# Goldhaber width of spallation-fragment momenta: limits and scaling

Let a fast particle knock nucleons out of a tungsten nucleus in a contact plug, and let $K$ of its $A$ nucleons stay together as the fragment. The model has these premises:

- In the rest frame of the original nucleus the $A$ momenta sum to zero.
- Each nucleon momentum, taken singly, is uniformly distributed in a sphere of radius $p_F$ centred at zero.
- The $K$ nucleons are drawn at random and keep their momenta.
- All nucleons have mass $m$, the fragment has mass $Km$, and its motion is nonrelativistic.

## Dimensional analysis

The fragment momentum is a sum of nucleon momenta, so $m$ does not enter its width $\sigma$ (standard deviation of one component). Hence

$$\sigma = p_F\,g(K,A),\qquad \langle T\rangle=\frac{p_F^2}{m}\,h(K,A).$$

Thus $\sigma\propto p_F$ and $\langle T\rangle\propto p_F^2/m$ throughout the model. These are pure powers, without a crossover in $p_F$ or $m$.

## The functions of K and A

One component of a nucleon momentum has variance $s^2=p_F^2/5$, the average over the sphere. Let $C$ be the covariance of the same component for two different nucleons. Multiplying the zero total by one nucleon's component and averaging gives

$$0=s^2+(A-1)C,\qquad C=-\frac{s^2}{A-1}.$$

The sum over $K$ nucleons has $K$ variances and $K(K-1)$ covariances:

$$\sigma^2=Ks^2+K(K-1)C=\frac{p_F^2}{5}\,\frac{K(A-K)}{A-1}.$$

With three equal components,

$$\langle T\rangle=\frac{3\sigma^2}{2Km}=\frac{3p_F^2}{10m}\,\frac{A-K}{A-1}.$$

## Regimes and corrections

**Light fragment, $K-1\ll A-1$.** Since $(A-K)/(A-1)=1-(K-1)/(A-1)$,

$$\sigma\approx s\sqrt K\left[1-\frac{K-1}{2(A-1)}\right].$$

The leading term describes independent nucleons. It is also the limit of large $A$ at fixed $K$.

**Few nucleons removed, $L=A-K\ll A$.** The variance is unchanged when $K$ and $L$ are exchanged, so

$$\sigma\approx s\sqrt L\left[1-\frac{L-1}{2(A-1)}\right].$$

The fragment recoils against the removed nucleons. At fixed $A$, $\langle T\rangle$ is proportional to $L$, and both $\sigma$ and $\langle T\rangle$ vanish at $L=0$.

**Large $A$ at fixed fraction $x=K/A$.** Here

$$\sigma\approx s\sqrt{A\,x(1-x)}\left[1+\frac{1}{2A}\right].$$

## Crossovers

The leading variances $Ks^2$ and $(A-K)s^2$ meet at $K=A/2$, where $\sigma$ also peaks for even $A$. The mean energy falls to half its single-nucleon value at $K=(A+1)/2$. At fixed $K$, the same condition reads $A=K+(K-1)$.

The full width $\sigma$ is compared with its two leading terms, $s\sqrt K$ and $s\sqrt{A-K}$, all in units of $s$ and as functions of $K$ at fixed $A$ = 184. Each leading term follows the full result at its own end of the range. At their crossing, $K=A/2$, both exceed it by a factor of 1.41.

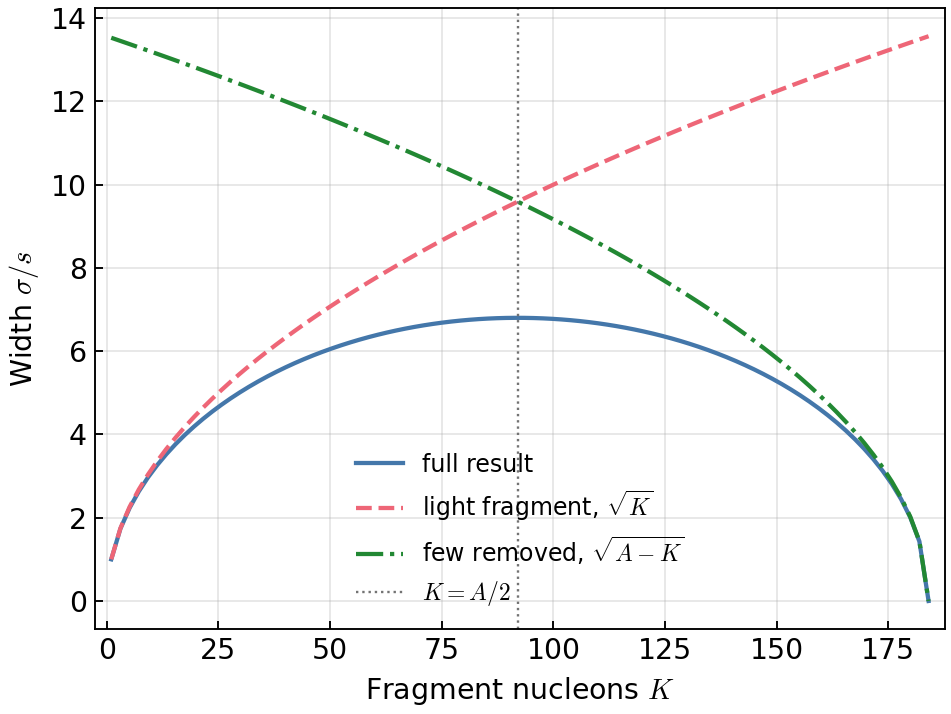

## Tantalum-180 from tungsten-184

Take an assumed $p_F$ of 260 MeV/$c$ and $m$ = 1 amu. The model gives:

| $K$ | $\sigma$ (MeV/$c$) | $\langle T\rangle$ (MeV) |
|---|---|---|
| 1 | 116 | 21.8 |
| 92 | 791 | 10.9 |
| 180 | 231 | 0.476 |

For the tantalum-mass fragment $L$ is 4. The leading term $s\sqrt L$ is 232.6 MeV/$c$, and the first correction lowers it by 0.82%. Treating the 180 nucleons as independent would instead give 1560 MeV/$c$, too large by a factor of 6.76. For this fragment, count the nucleons removed: at fixed $A$, removing 8 instead of 4 doubles the mean recoil energy.